# Jump rate and diffusivity of a tetrahedral interstitial

**Lecturer:** We want the diffusivity $D$ of one silicon interstitial that sits on tetrahedral (T) sites and hops through hexagonal (H) sites. Let $a$ be the edge of the cubic cell. The atoms occupy two face-centred cubic (fcc) lattices, displaced by $(0,0,0)$ and $\tfrac a4(1,1,1)$. The T sites occupy two more, displaced by $\tfrac a2(1,1,1)$ and $\tfrac{3a}4(1,1,1)$. Call these T sublattices A and B.

**Student:** Then where can the interstitial go from an A site?

**Lecturer:** To the four nearest B sites, by the vectors

$$\mathbf d_1=\tfrac a4(1,1,1),\quad \mathbf d_2=\tfrac a4(1,-1,-1),\quad \mathbf d_3=\tfrac a4(-1,1,-1),\quad \mathbf d_4=\tfrac a4(-1,-1,1).$$

Each has length $\sqrt3\,a/4$. From a B site the hops are $-\mathbf d_i$. The H site is the midpoint of each hop.

**Student:** You are about to give all these hops the same rate. Why may you?

**Lecturer:** By symmetry. The threefold rotations about a T site map the crystal onto itself and permute its four hops. Inversion through an H site also maps the crystal onto itself, and it exchanges the A and B ends of the hop. I take the relaxed defect to keep these symmetries. So one number $w$, the rate *to each neighbour*, describes every hop. The total escape rate is $4w$.

## The rate of one hop

**Student:** And $w$ is an attempt frequency times a Boltzmann factor, I suppose. That sounds like an assertion.

**Lecturer:** So let us derive it. The premises are:

1. The crystal is large, at temperature $T$ and zero external pressure, with rigid-body motion removed. Its $n$ vibrational coordinates are classical.
2. The T configuration is a minimum of the potential energy, with energy $E_T$. The H configuration is the one saddle between two neighbouring T sites, with energy $E_H$ and one unstable direction.
3. The potential is replaced by its quadratic expansion at each of these points.
4. The well is in thermal equilibrium, and each crossing of the dividing surface through H completes a hop.

Use mass-weighted coordinates, so that the kinetic energy is half the sum of squared velocities. Let $\omega_1,\dots,\omega_n$ be the angular frequencies at T, and $\omega'_1,\dots,\omega'_{n-1}$ those of the stable modes at H. Let $s$ be the unstable coordinate, with $s=0$ as the dividing surface.

The rate is the one-way thermal flux through $s=0$, divided by the population of the well. With $k$ the Boltzmann constant, the velocity $v=\dot s$ contributes

$$\frac{\int_0^\infty v\,e^{-v^2/2kT}\,dv}{\int_{-\infty}^{\infty}e^{-v^2/2kT}\,dv}=\frac{kT}{\sqrt{2\pi kT}}=\sqrt{\frac{kT}{2\pi}} .$$

The other velocity integrals cancel. The position integrals are Gaussian:

$$Z_T=e^{-E_T/kT}\prod_{i=1}^{n}\frac{\sqrt{2\pi kT}}{\omega_i},\qquad
Z_H=e^{-E_H/kT}\prod_{j=1}^{n-1}\frac{\sqrt{2\pi kT}}{\omega'_j}.$$

$Z_T$ has one more factor $\sqrt{2\pi kT}$ than $Z_H$. Therefore

$$w=\sqrt{\frac{kT}{2\pi}}\,\frac{Z_H}{Z_T}
=\frac1{2\pi}\,\frac{\prod_{i=1}^{n}\omega_i}{\prod_{j=1}^{n-1}\omega'_j}\;e^{-(E_H-E_T)/kT}.$$

**Student:** I see no entropy there. Are you going to put it in by hand?

**Lecturer:** It is in the frequency ratio. Choose one well mode as reference and call its frequency $\nu=\omega_1/2\pi$. A classical oscillator of angular frequency $\omega$ has entropy $k[1+\ln(kT/\hbar\omega)]$. The entropy of the $n-1$ stable modes at H, minus that of the $n-1$ remaining modes at T, is

$$S_m=k\ln\frac{\prod_{i=2}^{n}\omega_i}{\prod_{j=1}^{n-1}\omega'_j}.$$

Both sets have the same thermal energy, $(n-1)kT$, so their energy difference is $E_H-E_T$. At zero pressure this is also the enthalpy difference $H_m$. Substitution gives

$$w=\nu\,e^{S_m/k}\,e^{-H_m/kT}.$$

**Student:** But I could choose another reference mode. Then $\nu$ changes!

**Lecturer:** And $S_m$ changes with it, so that $\nu e^{S_m/k}$ keeps its value. A quoted migration entropy therefore needs its $\nu$ stated.

## From hops to diffusivity

**Student:** Now you will say "random walk". Yet the hops depend on the sublattice. After $\mathbf d_1$ the interstitial can go straight back, but it cannot repeat $\mathbf d_1$. Isn't that a correlation?

**Lecturer:** Compute it. I add the premise that the defect loses its memory between hops, so each of the four next hops has probability $1/4$. The scalar products of $\mathbf d_1$ with the possible next hops $-\mathbf d_j$ are

$$-\tfrac{3a^2}{16},\quad +\tfrac{a^2}{16},\quad +\tfrac{a^2}{16},\quad +\tfrac{a^2}{16}.$$

They sum to zero. The one reversal is balanced by three hops with a forward component. "Uncorrelated" here means that this average vanishes.

**Student:** That covers two successive hops. What about the whole walk?

**Lecturer:** Let $\mathbf R(t)$ be the displacement, with $\mathbf R(0)=0$. Put $\sigma=+1$ on A and $\sigma=-1$ on B. A hop changes $R_\alpha R_\beta$ by

$$\sigma R_\alpha d_{i\beta}+\sigma d_{i\alpha}R_\beta+d_{i\alpha}d_{i\beta},$$

because $\sigma^2=1$. Multiply by $w$ and sum over the four hops. From the listed vectors,

$$\sum_i\mathbf d_i=0,\qquad \sum_i d_{i\alpha}d_{i\beta}=\frac{a^2}{4}\,\delta_{\alpha\beta}.$$

The first sum removes the terms in $\mathbf R$, whichever sublattice the defect is on. What remains is

$$\frac{d}{dt}\langle R_\alpha R_\beta\rangle=\frac{a^2w}{4}\,\delta_{\alpha\beta}
\quad\Longrightarrow\quad
\langle R_\alpha R_\beta\rangle=\frac{a^2w}{4}\,t\,\delta_{\alpha\beta}.$$

The diffusivity is defined by $\langle R_\alpha R_\beta\rangle=2Dt\,\delta_{\alpha\beta}$. Hence

$$D=\frac{a^2w}{8}.$$

**Student:** My notes say one sixth of the hop rate times the squared hop length. With $w$ that gives $a^2w/32$.

**Lecturer:** The hop rate in that rule is the total rate, $4w$:

$$D=\frac16\,(4w)\,\frac{3a^2}{16}=\frac{a^2w}{8}.$$

Written with $\Gamma=4w$, the result is $D=a^2\Gamma/32$. Your factor belongs to $\Gamma$.

**Student:** And is this the same $D$ as in Fick's second law, $\partial c/\partial t=D\,\partial^2c/\partial x^2$?

**Lecturer:** Let the occupation probability of each T site vary as $p=p_0+p_1(t)\cos\kappa x$, with $|p_1|\le p_0$ so that it is not negative. Two of the four neighbours lie at $x+a/4$ and two at $x-a/4$, on either sublattice. Gain minus loss gives

$$\dot p_1=-4w\left(1-\cos\frac{\kappa a}{4}\right)p_1 .$$

As $\kappa a\to0$, the decay rate divided by $\kappa^2$ tends to $4w\,a^2/32=a^2w/8$. Fick's law has the decay rate $D\kappa^2$, so the two diffusivities agree.

The plot below shows both decay rates, in units of $w$, against $\kappa a$, with $D=a^2w/8$ in Fick's law. The curves merge at small $\kappa a$. Towards shorter wavelengths the hopping result falls below Fick's parabola, so there the modulation decays more slowly than Fick's law says.

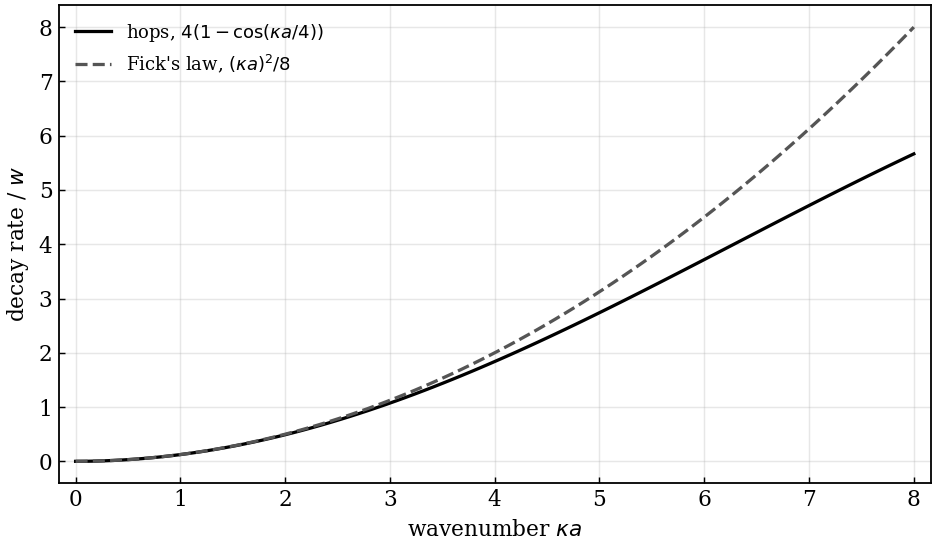

**Student:** Can I use the formula for a vacancy too?

**Lecturer:** Yes, under corresponding premises. Vacancy sites are the atomic sites, which have the same four hop lengths and alternating directions. If the vacancy has one saddle per neighbour and memoryless hops, the derivation carries over with its own $\nu$, $S_m$ and $H_m$. For either defect,

$$\boxed{D=\frac{a^2}{8}\,\nu\,e^{S_m/k}\,e^{-H_m/kT}}$$

## A model interstitial at 1000 K

**Student:** Put numbers in, then.

**Lecturer:** Take a silicon-like model crystal at 1000 K. Its parameters are all assumed: $a=$ 0.54 nm, $\nu=$ 10¹³ s$^{-1}$, $S_m/k=$ 1 and $H_m=$ 0.5 eV. First the Boltzmann factor and the rate to one neighbour:

$e^{-H_m/kT}=$ 0.00302

$w=$ 8.21 × 10¹⁰ s$^{-1}$

The diffusivity follows:

$D=a^2w/8=$ **2.99 × 10⁻⁵ cm² s⁻¹**

**Student:** Does the interstitial rest at all between hops?

**Lecturer:** Its mean stay on a T site is $1/(4w)=$ 3.04 ps, which is more than ten reference periods $1/\nu$. In 1 ns its root-mean-square displacement is $\sqrt{6Dt}=$ 4.24 nm. These values belong to the model, since they rest on its assumed parameters.